## SiHCl₃ in H₂: bounds and kinetic parameters from two rate constants

**Data.** I start from first-order decomposition constants of dilute SiHCl₃ in H₂ at 1400 K, made up for this exercise: $k_1$ = 490 s⁻¹ at atmospheric pressure, $p_1$ = 101.3 kPa, and $k_2$ = 160 s⁻¹ at $p_2$ = 10.1 kPa. Each has an independent relative standard error $\sigma$ = 3 %. I want the high-pressure limit and the collision rate.

**Bound.** I assume an isothermal bath and irreversible reaction. Each of finitely many levels has population $n_i$, normalised Boltzmann weight $f_i$ and reaction rate $\kappa_i\ge0$. Collisions, at rate $\omega\propto p$, take $j$ to $i$ with pressure-independent probability $P_{ij}$. They connect all levels and obey $\sum_iP_{ij}=1$ and detailed balance, $P_{ij}f_j=P_{ji}f_i$. The master equation is

$$\dot n_i=\omega\sum_jP_{ij}n_j-(\omega+\kappa_i)n_i .$$

With $\psi_i=n_i/\sqrt{f_i}$ it becomes $\dot\psi=-H\psi$, where

$$H_{ij}=(\omega+\kappa_i)\delta_{ij}-\omega P_{ij}\sqrt{f_j/f_i}$$

is symmetric by detailed balance. By the Perron–Frobenius theorem its lowest eigenvalue is simple with a positive eigenvector, so it is the long-time decay constant $k_{\rm uni}$. For any trial population $n_i=f_ig_i$, the Rayleigh–Ritz principle gives

$$k_{\rm uni}\le R[g]=\frac{\frac{\omega}{2}\sum_{ij}P_{ij}f_j(g_i-g_j)^2+\sum_if_i\kappa_ig_i^2}{\sum_if_ig_i^2}.$$

The Boltzmann trial $g_i=1$ removes the collision term, so at every pressure

$$k_{\rm uni}\le\sum_if_i\kappa_i\equiv k_\infty .$$

As $\omega\to\infty$ that term forces the minimising $g$ to a constant, making $k_\infty$ the high-pressure limit. The atmospheric datum therefore requires $k_\infty\ge$ 490 s⁻¹, within its error.

**Model.** I assume levels $E_i=i\Delta$, $i=1,\dots,30$, with $\Delta$ = 0.2 eV, a threshold $E_0$ = 3 eV, and nine classical oscillators:

$$f_i\propto E_i^8e^{-E_i/k_BT},\qquad \kappa_i=A\,(1-E_0/E_i)^8\quad(E_i>E_0),$$

with $\kappa_i=0$ otherwise. I also assume strong collisions, $P_{ij}=f_i$. The unknowns are $A$ and $\omega_1=\omega(p_1)$; the inferred values belong to this model.

A second trial, $g_i=0$ on reactive levels and $1$ elsewhere, gives $k_{\rm uni}\le\omega f_R$, where $f_R$ = 4.39 × 10⁻⁵ is the total reactive weight. Hence $\omega_1\ge k_1/f_R$ = 1.1 × 10⁷ s⁻¹.

**Inversion.** Putting $\dot n_i=-kn_i$ gives $g_i\propto1/(\omega+\kappa_i-k)$. Summing the populations gives

$$\sum_i\frac{\omega f_i}{\omega+\kappa_i-k}=1 .$$

The left side rises monotonically for $k<\omega$, and $k_{\rm uni}\le\omega f_R<\omega$, so the root in that range is $k_{\rm uni}$. Imposing this equation at $(\omega_1,k_1)$ and $(\omega_1p_2/p_1,k_2)$, I find numerically $A$ = 9.7 × 10¹³ s⁻¹ and $\omega_1$ = 5.0 × 10⁸ s⁻¹, hence $k_\infty$ = 1500 s⁻¹. Both bounds are satisfied.

Compared with the tighter of its two bounds, $\omega f_R$ or $k_\infty$, the model's $k_{\rm uni}$ is lower at every pressure, as plotted for 1400 K with the fitted $A$ and $\omega=\omega_1p/p_1$. It approaches $\omega f_R$ at low pressure and $k_\infty$ at high pressure. The two data, through which the curve passes by construction, lie in the broad falloff region between these limits, well below both bounds.

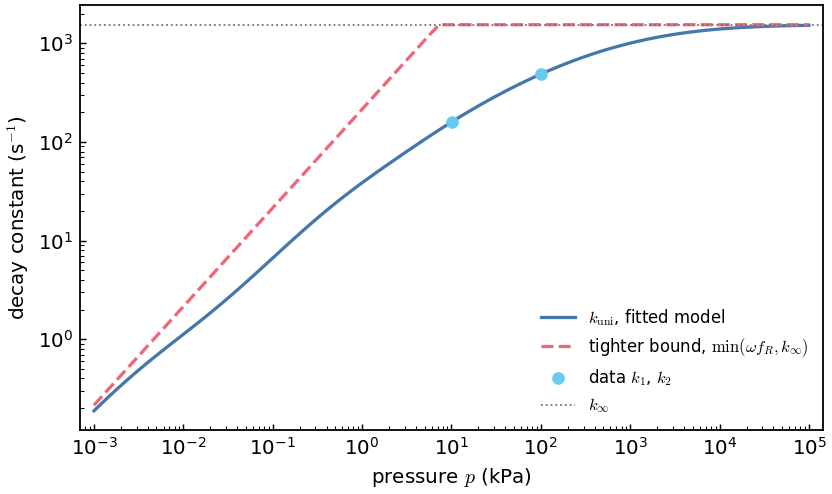

**Errors.** I work to first order, holding temperature, pressures and assumed parameters fixed. Because $R$ is stationary at the eigenvector, changes in $g$ drop out. Its two terms are proportional to $\omega$ and $A$, so

$$\delta\ln k=s\,\delta\ln\omega+(1-s)\,\delta\ln A,\qquad 1-s=\frac{\sum_if_i\kappa_ig_i^2}{k\sum_if_ig_i^2}.$$

At the two pressures $s_1$ = 0.403 and $s_2$ = 0.566. Writing $\epsilon_a=\delta\ln k_a$ for the data errors and using $k_\infty\propto A$, I solve the two linear equations:

$$\delta\ln k_\infty=\frac{s_2\epsilon_1-s_1\epsilon_2}{s_2-s_1},\qquad \delta\ln\omega_1=\frac{(1-s_1)\epsilon_2-(1-s_2)\epsilon_1}{s_2-s_1}.$$

Adding the independent contributions in quadrature gives relative standard errors of 13 % for $k_\infty$ and 14 % for $\omega_1$. Both exceed $\sigma$, being amplified by $1/(s_2-s_1)$.

Subtraction gives $\delta\ln(k_1/k_\infty)=s_1(\epsilon_2-\epsilon_1)/(s_2-s_1)$, with standard error $\sqrt2\,\sigma s_1/(s_2-s_1)$. At atmospheric pressure the model's rate is thus a fraction 0.32 ± 0.03 of its Boltzmann bound.